# How much does the "mass defect" assumption matter for local modes in GaAs?

## Question

For a substitutional atom of mass $M'=(1-\varepsilon)M$ at a cubic site, my notes reduce the Lifshitz condition $\det[1-G_0\,\delta L]=0$ to

$$1=\varepsilon\,\omega^2\int\frac{\nu(w)\,dw}{\omega^2-w^2},$$

with $\nu$ the host spectrum projected on that site, normalised to one. They use it for Al, Si and P in GaAs. The impurity gets a new mass but keeps the host's force constants. Where does that enter, and how far does the local mode move if the bonds change too?

## Answer

**In short:** the assumption shrinks the determinant to one scalar equation. If the four bonds of the impurity are stiffer by a fraction $\lambda$, the first correction is $\delta\omega/\omega=\tfrac12 S\lambda$, where $S$ is the share of the mode's potential energy held in those bonds. In the GaAs model below, $S>9/10$ for all three impurities.

### Where the assumption enters

Let $x=\omega^2$, let $M_l$ be the host masses and $\Phi$ the host force constants. A defect changes them by $\delta M$ and $\delta\Phi$. In displacements weighted by $\sqrt{M_l}$, the harmonic equation of motion is

$$(x-D)\tilde u=\delta L\,\tilde u,\qquad \delta L=M^{-1/2}(\delta\Phi-x\,\delta M)M^{-1/2}.$$

With $G_0=(x-D)^{-1}$, a mode outside the host spectrum needs $\det[1-G_0\,\delta L]=0$ in the space where $\delta L$ acts.

Now set $\delta\Phi=0$. What remains is $\delta L=\varepsilon x$ on one atom. At a cubic site $G_0$ is isotropic there, so each of the three directions gives

$$1=\varepsilon x\,G(x),\qquad G(x)=\int\frac{\nu(w)\,dw}{x-w^2}.\tag{1}$$

Above the top $\omega_m$ of the spectrum, $xG$ falls steadily towards 1. If $G$ stays finite at the edge, as it does for a square-root edge, a local mode therefore needs $\varepsilon>\varepsilon_c=1/[\omega_m^2G(\omega_m^2)]$. For large $x$, $xG=1+\langle\omega^2\rangle/x+\dots$, so $x\to\langle\omega^2\rangle/(1-\varepsilon)$ as $\varepsilon\to1$.

With $\delta\Phi\neq0$ the neighbours join the defect space. For a tetrahedral site and its four neighbours that means 15 coordinates.

### Dropping it: four springs of a new strength

Assume that atom 0 is held by four nearest-neighbour central springs $\kappa$ along unit vectors $\mathbf n_j$, and that the defect changes them to $(1+\lambda)\kappa$, with $\lambda>-1$. Symmetry then removes most of the 15 coordinates.

Let atom 0 move by $u_0$ along $\hat{\mathbf e}$. The four radial neighbour displacements span $A_1+T_2$, with $T_2$ occurring once. A vector-like motion therefore has $\mathbf n_j\cdot\mathbf u_j=v\,(\mathbf n_j\cdot\hat{\mathbf e})$ with a single amplitude $v$. Since $\sum_j\mathbf n_j\mathbf n_j=\tfrac43\,\mathbf 1$, the restoring force on atom 0 is

$$F=K(u_0-v),\qquad K=\tfrac43\kappa.$$

The rest of the crystal answers linearly, $v=\chi(x)F$, and $\chi$ knows neither the mass of atom 0 nor its four springs. Eliminating $v$ gives $u_0/F=1/K+\chi$, which is two compliances in series.

In the host, the definition of $G$ requires $F/u_0=M(x-1/G)$, and this fixes $\chi$. In the defect crystal, $M'x\,u_0=F$ with $K$ replaced by $(1+\lambda)K$. With $A=K/M=\langle\omega^2\rangle$,

$$\frac{1}{(1-\varepsilon)x}=\frac{1}{x-1/G(x)}-\frac1A\,\frac{\lambda}{1+\lambda}.\tag{2}$$

At $\lambda=0$ this is equation (1) again.

Expand (2) about a root $x$ of (1), using $G=1/(\varepsilon x)$ and $G'=dG/dx<0$:

$$\frac{\delta x}{x}=\lambda\,p\,q,\qquad p=\frac{1-\varepsilon}{\varepsilon^2x^2|G'|-\varepsilon},\qquad q=\frac{(1-\varepsilon)x}{A}.$$

Since $\omega=\sqrt x$,

$$\boxed{\frac{\delta\omega}{\omega}=\frac{\lambda}{2}\,S,\qquad S=pq.}\tag{3}$$

First-order perturbation theory says what $S$ means. For a mode normalised by $u^TMu=1$, with the defect's masses in $M$, $x=u^T\Phi u$ and $\delta x=u^T\delta\Phi\,u$. So $S$ is the fraction of the potential energy stored in the four altered springs. If every spring in the crystal has positive strength, $0\le S\le1$.

The factor $p$ measures the response to mass: differentiating (1) gives $d\ln\omega/d\ln M'=-p/2$. Jensen's inequality gives $1/G\le x-A$ above the band, hence $q\ge1$. A given small fractional change of the four springs thus moves the local mode at least as much as the same fractional change of the impurity mass.

### A site-projected spectrum for GaAs

To get numbers I take a model: zinc blende with nearest-neighbour central springs throughout, no macroscopic electric field, and one isolated impurity. Write $A$ for $K/M$ on the impurity's sublattice and $B$ for the other one. At each wavevector the dynamical matrix is

$$D=\begin{pmatrix}A&-\sqrt{AB}\,T\\-\sqrt{AB}\,T^\dagger&B\end{pmatrix},\qquad T=\tfrac34\sum_j\mathbf n_j\mathbf n_j\,e^{i\phi_j}.$$

From $\mathbf n_i\cdot\mathbf n_j=\tfrac43\delta_{ij}-\tfrac13$ it follows that $TT^\dagger$ is the unit matrix minus a matrix of rank one. Its eigenvalues are $1$, $1$ and $s^2=|\sum_je^{i\phi_j}|^2/16$.

The double eigenvalue gives two branches at $x=0$ and two flat branches at $x=A+B$. The latter is also the optical frequency at the zone centre, so $A+B=\omega_{TO}^2$. Inverting $x-D$ and averaging over wavevectors,

$$G(x)=(x-B)\left[\frac{2}{3x(x-A-B)}+\frac{W(y)}{3AB}\right],\qquad y=\frac{(x-A)(x-B)}{AB},$$

$$W(y)=\left\langle\frac1{y-s^2}\right\rangle=\sum_{n\ge0}\frac{1}{16^n\,y^{n+1}}\sum_{k=0}^{n}\binom nk^2\binom{2k}{k}\binom{2n-2k}{n-k}.$$

The inner sum comes from averaging $|\sum_je^{i\phi_j}|^{2n}$ over independent phases. The series converges for $y>1$, which holds above the band; I sum it through $n=12$.

The flat branches put a weight $2A/[3(A+B)]$ of $\nu$ at $\omega_{TO}$. So $G$ diverges at the top edge, and in this model $\varepsilon_c=0$: any lighter atom with unchanged springs has a local mode.

The inputs are the mean atomic masses 69.723 (Ga), 74.922 (As), 26.982 (Al), 28.085 (Si) and 30.974 (P) amu, and a TO wavenumber of 271 cm⁻¹ (compiled value listed by Peng Han 2011, temperature not stated). The masses fix $A/B$, and the TO value fixes $A+B$.

### How large is the correction?

I place Al and Si on the Ga site and P on the As site. For the bonds I use an assumed stiffening $\lambda=$ 0.1, the same for all three. "Linear shift" is equation (3); "full shift" comes from solving (2). Wavenumbers are in cm⁻¹.

| Impurity | $\varepsilon$ | Mass-only mode | $S$ | Linear shift | Full shift |
|---|---|---|---|---|---|
| Al on Ga | 0.613 | 357.1 | 0.969 | 17.3 | 16.9 |
| Si on Ga | 0.597 | 351.9 | 0.966 | 17.0 | 16.6 |
| P on As | 0.587 | 343.0 | 0.956 | 16.4 | 16.1 |

More than nine tenths of the potential energy sits in the four bonds, so the frequency nearly follows the square root of their stiffness. In each row the full shift is a little below the linear one. Softer bonds, $\lambda<0$, reverse the sign of the first-order shift.

The values of $S$ do not depend on the TO wavenumber. Rescaling every host spring by one factor rescales $x$, $A$ and $B$ together and leaves $p$ and $q$ unchanged.

### What this does to the Al–Si comparison

Al and Si sit on the same site here, so they share one $G$. With masses alone, the Si mode lies 5.3 cm⁻¹ below the Al mode. The assumed stiffening moves the Si mode by 16.6 cm⁻¹, which is more than that gap.

How much stiffer must the Si bonds be to close the gap, with the Al bonds left at host strength? Put the Al root $x_{Al}$ into (2) for Si. Because $x_{Al}$ solves (1) for Al, $x_{Al}-1/G=(M_{Al}/M_{Ga})\,x_{Al}$, and $G$ drops out:

$$\frac{\lambda}{1+\lambda}=\frac{A}{x_{Al}}\left(\frac{M_{Ga}}{M_{Al}}-\frac{M_{Ga}}{M_{Si}}\right).$$

This gives $\lambda=$ 0.0312. In the model, a larger stiffening of the Si bonds than this reverses the order of the two modes. With the Al bonds at host strength, a stiffening of the Si bonds smaller than this leaves the order given by equation (1) unchanged.

The plot below shows the Si mode against the stiffening $\lambda$ of its four bonds, from (2) and from the linear formula (3), with the TO wavenumber fixed at 271 cm⁻¹ and the Al bonds at host strength. The full curve crosses the Al level at $\lambda=$ 0.0312, close to the mass-only point $\lambda=0$. The linear formula touches the full curve at $\lambda=0$ and departs visibly from it only for much larger bond changes.

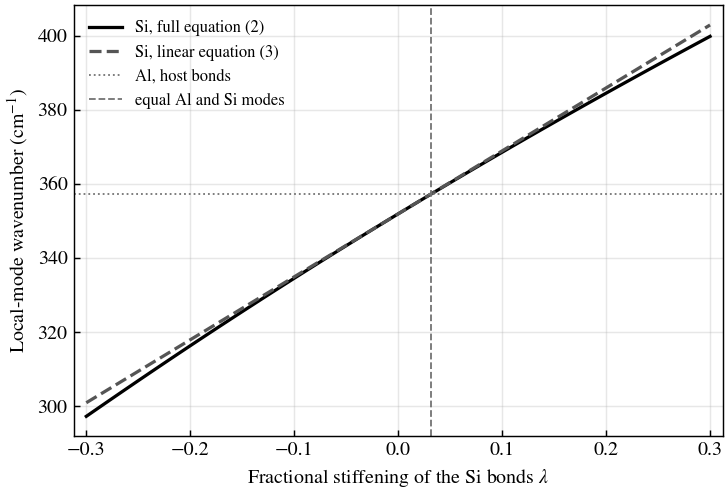

Equation (2) also works backwards. Given a local-mode frequency, the impurity mass and the host $G$, it is linear in $\lambda/(1+\lambda)$ and returns the bond change directly. Using (1) instead sets that change to zero and assigns the whole frequency to the mass.